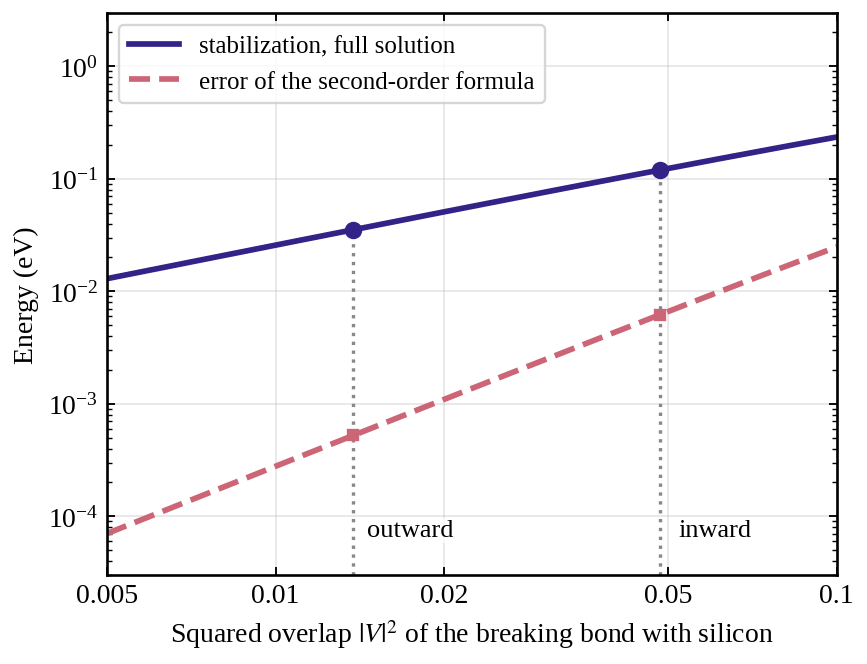

When a silyl-substituted cyclobutene ring opens, its silyl group can turn inward, towards the opening gap, or outward. The figure comes from a simple orbital model with round, assumed parameters. It shows how much the silyl group's orbitals stabilize the breaking carbon–carbon bond at a fixed transition geometry. A quicker second-order formula overestimates this stabilization for both rotations.

Suppose that the stabilization lowers each activation energy by its full amount and that nothing else distinguishes the two rotations. Rates then vary as $e^{-E_a/k_BT}$, with $k_BT = 0.0345$ eV at 400 K. **By what factor does the quicker formula inflate the inward:outward rate ratio?**

- **A.** 1.05
- **B.** 1.2
- **C.** 3.4
- **D.** 12

**Answer: B.** Only the part of the error that differs between the rotations affects their ratio. Read the two salmon squares on the energy axis and subtract: the difference is just under 0.006 eV. The inflation factor is therefore about

$$e^{0.006/0.0345} \approx 1.2.$$

The errors barely cancel because the dashed line is about twice as steep as the solid one. On these logarithmic axes, that means the error grows roughly as the square of $|V|^2$, so nearly all of it falls on the inward side.

**Why the others fail**

- **A** takes the inward error as a fraction of the inward stabilization, about 5%, and applies it to the rate. Rates respond to an energy error divided by $k_BT$, not to a percentage of the energy.
- **C** divides the heights of the two dark blue circles. That compares stabilizations, and says nothing about the formula's error.
- **D** divides one salmon square's value by the other's. Energies in an exponent must be subtracted before they become a ratio of rates.

The factor measures the cost of the mathematical shortcut only. Interactions left out of the model can be as large as the inward preference itself, so it can't predict a real molecule's ratio.